# The Kubo line shape and motional narrowing

The transition frequency of an absorber in a condensed phase depends on the configuration of its surroundings and fluctuates when that configuration does. This section derives the absorption line for fluctuations described by two parameters, a root-mean-square amplitude $D$ and a correlation time $t_c$. Their product decides whether the line approaches a Gaussian or a Lorentzian.

## Premises and conventions

Frequencies are angular frequencies, and angle brackets denote an average over realisations of the fluctuations. The derivation rests on four premises.

1. **Two levels.** The absorber has a ground state $|0\rangle$ and an excited state $|1\rangle$, with Hamiltonian $H_0(t)=\hbar[\omega_0+\delta\omega(t)]\,|1\rangle\langle 1|$. Its transition dipole $\mu$ is real and independent of the surroundings (the Condon approximation). The excited population does not decay.

2. **Classical modulation.** The shift $\delta\omega(t)$ is a real random function whose statistics depend neither on the state of the absorber nor on the light. Any mean shift is included in $\omega_0$, so that $\langle\delta\omega\rangle=0$.

3. **Gaussian–Markov statistics.** The process $\delta\omega(t)$ is stationary, Gaussian and Markovian. Its correlation function $C(t)=\langle\delta\omega(t)\,\delta\omega(0)\rangle$ is continuous, starts from $C(0)=D^2>0$ and tends to zero at long times.

4. **Weak light.** The absorber starts in $|0\rangle$ and is driven by a field $E_0\cos\omega t$ along its transition dipole. The coupling is treated to first order and in the rotating-wave approximation, with $\omega_0$ taken large compared with $D$, with $|\omega-\omega_0|$ and with the rate at which $C$ decays.

The detuning is $\nu=\omega-\omega_0$. The line shape $I(\nu)$ is the absorption rate as a function of $\nu$, normalised to unit area. Its full width at half maximum, $W$, is twice the smallest positive detuning at which $I(\nu)=I(0)/2$. The corresponding width in ordinary frequency is $W/2\pi$.

## The spectrum as a Fourier transform

With the Rabi frequency $\Omega=\mu E_0/\hbar$, the rotating-wave coupling is

$$
V(t)=-\frac{\hbar\Omega}{2}\left(e^{-i\omega t}|1\rangle\langle 0|+e^{i\omega t}|0\rangle\langle 1|\right).
$$

To first order the ground-state amplitude stays equal to 1, and the Schrödinger equation for the excited-state amplitude $c_1$ is

$$
i\dot c_1=[\omega_0+\delta\omega(t)]\,c_1-\frac{\Omega}{2}e^{-i\omega t}.
$$

Define the random phase accumulated since time zero,

$$
\varphi(t)=\int_0^t\delta\omega(t')\,dt' .
$$

The substitution $c_1=a(t)\,e^{-i\omega_0t-i\varphi(t)}$ removes the first term on the right and leaves $\dot a=(i\Omega/2)\,e^{-i\nu t+i\varphi(t)}$. Integrating from $a(0)=0$, taking the squared modulus and averaging gives the excitation probability after an illumination time $\tau$:

$$
P(\tau)=\frac{\Omega^2}{4}\int_0^\tau\!dt_1\int_0^\tau\!dt_2\;e^{i\nu(t_1-t_2)}\left\langle e^{-i[\varphi(t_1)-\varphi(t_2)]}\right\rangle .
$$

By stationarity the average depends on the two times through their difference $t=t_1-t_2$. It equals the dephasing function

$$
F(t)=\left\langle e^{-i\varphi(t)}\right\rangle,\qquad F(0)=1,\qquad F(-t)=F(t)^* . \tag{1}
$$

At fixed $t$, the remaining time variable runs over an interval of length $\tau-|t|$. Therefore

$$
\frac{P(\tau)}{\tau}=\frac{\Omega^2}{4}\int_{-\tau}^{\tau}\left(1-\frac{|t|}{\tau}\right)e^{i\nu t}F(t)\,dt .
$$

Suppose that $|F|$ is integrable, as will be verified below. Take $\tau$ long compared with the decay time of $F$, and $\Omega$ small enough that $P\ll1$. The ratio $P/\tau$ then tends to a constant absorption rate $(\pi\Omega^2/2)\,I(\nu)$, where

$$
I(\nu)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{i\nu t}F(t)\,dt=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i\nu t}F(t)\,dt . \tag{2}
$$

This function is non-negative, because it is a limit of non-negative quantities. Fourier inversion at $t=0$ gives $\int I\,d\nu=F(0)=1$, so it is the normalised line shape.

## The correlation function

Premise 3 fixes the form of $C(t)$. Write $\rho(t)=C(t)/D^2$ and take $t,s\ge0$. The variable $\delta\omega(s+t)-\rho(t)\,\delta\omega(s)$ has zero mean and is uncorrelated with $\delta\omega(s)$. Uncorrelated jointly Gaussian variables are independent, so the mean of $\delta\omega(s+t)$ at a given value of $\delta\omega(s)$ is $\rho(t)\,\delta\omega(s)$.

By the Markov property, this conditional mean is unchanged if the earlier value $\delta\omega(0)$ is also given. Multiplying it by $\delta\omega(0)$ and averaging over both given values yields

$$
\rho(s+t)=\rho(t)\,\rho(s).
$$

In particular $\rho(t)=\rho(t/2)^2\ge0$. A zero of $\rho$ at some $t$ would imply zeros at $t/2$, $t/4$ and so on, in contradiction with continuity and $\rho(0)=1$. Hence $\ln\rho$ exists, and being continuous and additive it is proportional to $t$. The constant of proportionality is negative because $C$ decays, and we call it $-1/t_c$. Stationarity makes $C$ even, so

$$
C(t)=D^2e^{-|t|/t_c}. \tag{3}
$$

## The line-shape function

The phase $\varphi(t)$ is a linear functional of a Gaussian process and is therefore a Gaussian variable with zero mean. If its variance is $\sigma^2$, completing the square gives

$$
\left\langle e^{-i\varphi}\right\rangle=\frac{1}{\sqrt{2\pi\sigma^2}}\int_{-\infty}^{\infty}e^{-\varphi^2/2\sigma^2}e^{-i\varphi}\,d\varphi=e^{-\sigma^2/2}.
$$

Thus $F(t)=e^{-g(t)}$, where the line-shape function $g(t)=\tfrac12\langle\varphi(t)^2\rangle$ is real and even. For $t\ge0$,

$$
g(t)=\frac12\int_0^t\!dt_1\int_0^t\!dt_2\,C(t_1-t_2)=\int_0^t(t-s)\,C(s)\,ds . \tag{4}
$$

In the second step the two triangles $t_1>t_2$ and $t_1<t_2$ contribute equally, which cancels the factor $\tfrac12$. Within the first triangle, at fixed $s=t_1-t_2$, the variable $t_2$ covers an interval of length $t-s$.

Inserting Eq. (3) requires two integrals,

$$
t\int_0^te^{-s/t_c}\,ds=t\,t_c\left(1-e^{-t/t_c}\right),
$$

$$
\int_0^ts\,e^{-s/t_c}\,ds=t_c^2\left(1-e^{-t/t_c}\right)-t\,t_c\,e^{-t/t_c}.
$$

The terms in $t\,t_c\,e^{-t/t_c}$ cancel in their difference, leaving the Kubo line-shape function

$$
\boxed{\,g(t)=D^2t_c^2\left[e^{-t/t_c}-1+\frac{t}{t_c}\right].} \tag{5}
$$

At long times $g$ grows linearly, so $F$ decays exponentially and is integrable, as Eq. (2) requires.

Introduce the modulation parameter $\kappa=Dt_c$ and the function $f(x)=e^{-x}-1+x$, so that $g=\kappa^2f(t/t_c)$. In the scaled variables $u=Dt$ and $y=\nu/D$, Eq. (2) becomes

$$
I(\nu)=\frac{1}{\pi D}\int_0^\infty\cos(yu)\,e^{-\kappa^2f(u/\kappa)}\,du . \tag{6}
$$

The line is even in $\nu$. It has its maximum at $\nu=0$, because the exponential is positive and $\cos(yu)\le1$. The amplitude $D$ sets the frequency scale, and the single number $\kappa$ sets the shape.

The integral can also be written as a series. With $\Gamma=D^2t_c=\kappa^2/t_c$, expand the factor $\exp(-\kappa^2e^{-t/t_c})$ in $F$:

$$
F(t)=e^{\kappa^2}\sum_{n=0}^\infty\frac{(-\kappa^2)^n}{n!}\,e^{-\gamma_nt},\qquad \gamma_n=\Gamma+\frac{n}{t_c}.
$$

The sum of the absolute values of the terms is at most $e^{2\kappa^2}e^{-\Gamma t}$, which is integrable, so the series may be integrated term by term. Since $\mathrm{Re}\int_0^\infty e^{i\nu t-\gamma t}\,dt=\gamma/(\gamma^2+\nu^2)$,

$$
I(\nu)=\frac{e^{\kappa^2}}{\pi}\sum_{n=0}^\infty\frac{(-\kappa^2)^n}{n!}\,\frac{\gamma_n}{\gamma_n^2+\nu^2}. \tag{7}
$$

Equations (6) and (7) hold for every $\kappa>0$.

## Slow modulation: the Gaussian limit

To treat $\kappa\gg1$, write Eq. (4) in the scaled time $u$:

$$
g=\int_0^u(u-w)\,e^{-w/\kappa}\,dw . \tag{8}
$$

At fixed $u>0$ this increases with $\kappa$ and tends to $u^2/2$ as $\kappa\to\infty$. Replacing $g$ by that limit in Eq. (6), and using

$$
\int_0^\infty\cos(yu)\,e^{-u^2/2}\,du=\sqrt{\frac{\pi}{2}}\;e^{-y^2/2},
$$

gives a Gaussian line. It falls to half its height at $y_0=\sqrt{2\ln2}$, so

$$
\boxed{\,I_G(\nu)=\frac{e^{-\nu^2/2D^2}}{\sqrt{2\pi}\,D},\qquad W_G=2\sqrt{2\ln2}\;D .} \tag{9}
$$

The replacement is justified as follows. Because $g\le u^2/2$, the difference $e^{-g}-e^{-u^2/2}$ is non-negative, and its cosine transform is largest in magnitude at zero frequency:

$$
|I(\nu)-I_G(\nu)|\le I(0)-I_G(0). \tag{10}
$$

For $\kappa\ge1$, Eq. (8) also gives $g\ge f(u)$, its value at $\kappa=1$. The integrand of Eq. (6) is then bounded by the integrable function $e^{-f(u)}$. By the dominated convergence theorem, $D$ times the right side of Eq. (10) tends to zero as $\kappa\to\infty$. The scaled line therefore converges to the Gaussian uniformly in $y$.

The function $I_G$ is the probability density of $\delta\omega$ itself. In this regime $F$ decays in a time of order $1/D=t_c/\kappa$, during which the frequency has had little time to change, and the spectrum records the static distribution of transition frequencies.

### First correction to the width

Expanding the exponential in Eq. (8) gives $g=u^2/2-u^3/(6\kappa)+\dots$, and hence

$$
e^{-g}=e^{-u^2/2}\left[1+\frac{u^3}{6\kappa}\right]+O(\kappa^{-2}).
$$

By Eq. (8), the first and second derivatives of $g$ with respect to $1/\kappa$ are bounded in magnitude by $u^3/6$ and $u^4/12$. For $\kappa\ge1$ the Taylor remainder is thus at most $\kappa^{-2}$ times a polynomial in $u$ times $e^{-f(u)}$, and it remains of order $\kappa^{-2}$ after integration. Equation (6) becomes

$$
\pi D\,I=\sqrt{\frac\pi2}\;e^{-y^2/2}+\frac{M(y)}{6\kappa}+O(\kappa^{-2}), \tag{11}
$$

where

$$
M(y)=\int_0^\infty u^3e^{-u^2/2}\cos(yu)\,du,\qquad M(0)=2 .
$$

To first order, the peak exceeds that of the Gaussian by the fraction $\sqrt{2/\pi}/(3\kappa)$.

To find the width, put $y=y_0+\delta y$ in the half-height condition. The Gaussian term of Eq. (11) has slope $-\tfrac12y_0\sqrt{\pi/2}$ at $y_0$. The zeroth-order terms cancel, and those of first order give

$$
-\frac{y_0}{2}\sqrt{\frac\pi2}\;\delta y+\frac{M(y_0)}{6\kappa}=\frac12\,\frac{M(0)}{6\kappa}.
$$

Solving for $\delta y/y_0$ and using $y_0^2=2\ln2$ yields

$$
W=W_G\left[1-\frac{b}{\kappa}+O(\kappa^{-2})\right],\qquad b=\frac{1-M(y_0)}{3\sqrt{2\pi}\,\ln2}. \tag{12}
$$

Quadrature gives $M(y_0)=$ −0.8272 and $b=$ 0.3506. Since $b$ is positive, a large but finite correlation time makes the line narrower than the static distribution.

## Fast modulation: the Lorentzian limit

To treat $\kappa\ll1$, rearrange Eq. (5) as

$$
g(t)=\Gamma t-\kappa^2\left(1-e^{-t/t_c}\right). \tag{13}
$$

The subtracted term lies between $0$ and $\kappa^2$ at all $t\ge0$. Dropping it gives $F=e^{-\Gamma t}$, whose transform is a Lorentzian that falls to half its height at $\nu=\Gamma$:

$$
\boxed{\,I_L(\nu)=\frac1\pi\,\frac{\Gamma}{\Gamma^2+\nu^2},\qquad W_L=2\Gamma=2D^2t_c .} \tag{14}
$$

The error follows from Eq. (13), which implies $0\le F-e^{-\Gamma t}\le(e^{\kappa^2}-1)\,e^{-\Gamma t}$. Inserting this bound in Eq. (2) and using $I_L(0)=1/(\pi\Gamma)$ gives

$$
|I(\nu)-I_L(\nu)|\le\left(e^{\kappa^2}-1\right)I_L(0). \tag{15}
$$

Measured against the peak height, the deviation is of order $\kappa^2$ or smaller at every detuning.

The width converges faster than the height. Put $z=\nu/\Gamma$ in Eq. (7) and note that, for $n\ge1$,

$$
\frac{\Gamma\gamma_n}{\gamma_n^2+\nu^2}=\frac{\kappa^2(n+\kappa^2)}{(n+\kappa^2)^2+\kappa^4z^2}\le\frac{\kappa^2}{n}.
$$

For $z$ of order one, the term $n=1$ therefore contributes $-\kappa^4+O(\kappa^6)$ to $\pi\Gamma e^{-\kappa^2}I$, and all later terms together contribute $O(\kappa^6)$:

$$
\pi\Gamma e^{-\kappa^2}I=\frac{1}{1+z^2}-\kappa^4+O(\kappa^6).
$$

The factor $e^{-\kappa^2}$ drops out of the half-height condition, which reads $1/(1+z^2)=(1+\kappa^4)/2$ to this order. Its solution is $z=1-\kappa^4+O(\kappa^6)$, so

$$
W=2D^2t_c\left[1-\kappa^4+O(\kappa^6)\right]. \tag{16}
$$

## Motional narrowing

Hold $D$ fixed and shorten $t_c$. The distribution of instantaneous frequencies does not change, yet the width passes from $W_G$ to $W_L$, and

$$
\frac{W_L}{W_G}=\frac{\kappa}{\sqrt{2\ln2}}
$$

tends to zero with $t_c$. This is motional narrowing. By Eq. (8), $g(t)$ decreases at every $t>0$ when $t_c$ is shortened, so the peak $I(0)$ rises monotonically throughout the crossover while the area stays equal to 1.

The mechanism is contained in the phase variance $\langle\varphi^2\rangle=2g$. For $t\ll t_c$ it is $D^2t^2$, the result of a constant frequency offset. For $t\gg t_c$ it grows as $2D^2t_c\,t$: offsets at widely separated times are uncorrelated, and the phase diffuses with diffusion coefficient $\Gamma$. When $\kappa\ll1$, the variance reaches order one in the diffusive stage, after a time of order $1/\Gamma=1/(\kappa D)$. Coherence then outlasts the static dephasing time $1/D$ by a factor $1/\kappa$, and the line is correspondingly narrower.

The second moment of the line takes no part in the narrowing. From Eq. (4), $g(0)=g'(0)=0$ and $g''(t)=C(t)$. The derivatives of $F=e^{-g}$ at $t=0^+$ are consequently

$$
F'=0,\qquad F''=-D^2,\qquad F'''=\frac{D^2}{t_c}.
$$

The even function $F$ is thus twice differentiable at the origin. It is the characteristic function of the probability density $I$, so

$$
\int_{-\infty}^{\infty}\nu^2I(\nu)\,d\nu=-F''(0)=D^2 \tag{17}
$$

for every $t_c$.

A Lorentzian has no finite second moment, so the wings of the line must differ from those of Eq. (14). Repeated integration by parts in Eq. (2), with all derivatives of $F$ vanishing at infinity, gives for $|\nu|\to\infty$

$$
I(\nu)=\frac1\pi\left[-\frac{F'(0^+)}{\nu^2}+\frac{F'''(0^+)}{\nu^4}\right]+O(\nu^{-6})=\frac{D^2}{\pi t_c\,\nu^4}+O(\nu^{-6}). \tag{18}
$$

The leading term is the Lorentzian wing $\Gamma/(\pi\nu^2)$ multiplied by $1/(\nu t_c)^2$. This faster decay keeps the second moment finite.

## Numerical illustration: a defect line under slow modulation

Consider a model point defect with an optical transition, placed in an undoped semiconductor layer between two square gate electrodes. The layer has thickness $d$ and relative permittivity $\varepsilon_r$, the electrodes have side $L$, and the capacitance is taken as $C_g=\varepsilon_r\varepsilon_0L^2/d$. The electrodes are joined through a resistance $R$ at temperature $T$.

We adopt premises 1, 2 and 4 for the defect and take the thermal voltage $v(t)$ across the layer as the model's single source of broadening. The coupling is a linear Stark shift,

$$
\hbar\,\delta\omega(t)=-q\ell\,\frac{v(t)}{d},
$$

where $q$ is the elementary charge and $q\ell$ is the effective change of the defect's dipole moment along the field upon excitation.

The resistor is treated classically. By Nyquist's theorem it supplies a Gaussian white-noise voltage $\xi$ with $\langle\xi(t)\xi(t')\rangle=2k_BTR\,\delta(t-t')$. The circuit equation $RC_g\dot v=-v+\xi$ has the stationary solution

$$
v(t)=\frac{1}{RC_g}\int_0^\infty e^{-s/RC_g}\,\xi(t-s)\,ds .
$$

This voltage is Gaussian because it is linear in $\xi$, and Markovian because it obeys a first-order equation driven by white noise. For $t\ge0$ its correlation function is

$$
\langle v(t)v(0)\rangle=\frac{2k_BTR}{(RC_g)^2}\int_0^\infty e^{-(t+2s)/RC_g}\,ds=\frac{k_BT}{C_g}\,e^{-t/RC_g}.
$$

Premise 3 is therefore satisfied, with

$$
D=\frac{q\ell}{\hbar d}\sqrt{\frac{k_BT}{C_g}},\qquad t_c=RC_g . \tag{19}
$$

Take $T=$ 4 K and the assumed model parameters $d=$ 10 nm, $L=$ 300 nm, $\varepsilon_r=$ 12, $\ell=$ 0.05 nm and $R=$ 10⁷ Ω. All the results below belong to this model. The root-mean-square voltage is 0.240 mV, and Eq. (19) gives $D/2\pi=$ 291 MHz. The static dephasing time is $1/D=$ 0.548 ns, against a correlation time $t_c=$ 9.56 ns. Hence $\kappa=$ 17.5, and the modulation is slow.

Equation (9) gives a Gaussian width $W_G/2\pi=$ 684.2 MHz. The first correction, Eq. (12), lowers this to 670.4 MHz. Solving the half-height condition numerically with the full integral of Eq. (6) gives 670.4 MHz, which is 2.0 % below the Gaussian value. The peak exceeds the Gaussian peak by 1.6 %. By Eq. (10), the line departs from the Gaussian by no more than this fraction of the Gaussian peak height at any detuning.

In Eq. (19) the resistance changes $t_c$ and leaves $D$ fixed, so lowering it carries the same defect through the crossover. The table adds two smaller assumed resistances, with $W$ computed from Eq. (6) or the equivalent series (7).

| $R$ (Ω) | $\kappa$ | $W/2\pi$ (MHz) | $W_G/2\pi$ (MHz) | $W_L/2\pi$ (MHz) |
|---|---|---|---|---|
| 10⁷ | 17.5 | 670 | 684 | 1.01 × 10⁴ |
| 10⁶ | 1.75 | 545 | 684 | 1010 |
| 10⁵ | 0.175 | 101 | 684 | 101 |

In the middle row both limiting formulas overestimate the width. In the last row the width lies 0.089 % below $2D^2t_c$, compared with the leading correction $\kappa^4=$ 0.093 % of Eq. (16). Between the first row and the last the line narrows by a factor of 6.6, while its second moment, by Eq. (17), remains $D^2$.

The width $W/2\pi$ from Eq. (6) is plotted against $\kappa$ on logarithmic axes at fixed $D/2\pi=$ 291 MHz, with the three rows of the table marked as points. It follows the Lorentzian width, proportional to $\kappa$, under fast modulation and levels off at the Gaussian width under slow modulation. The full result lies below both limits and departs most from the nearer one where they cross, at $\kappa=\sqrt{2\ln2}=$ 1.18.

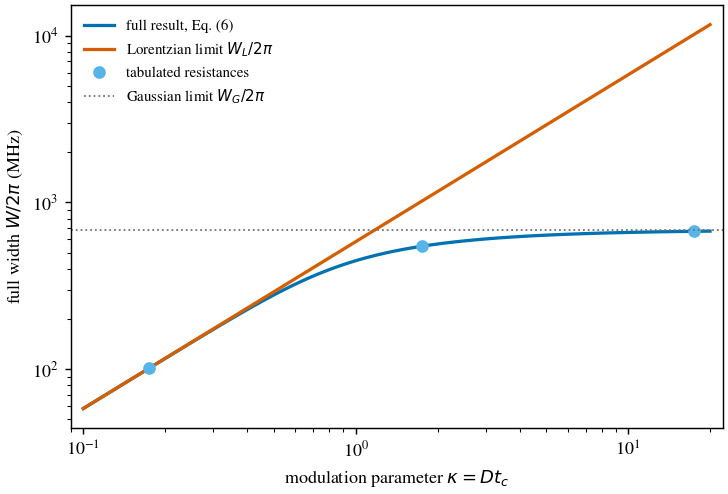

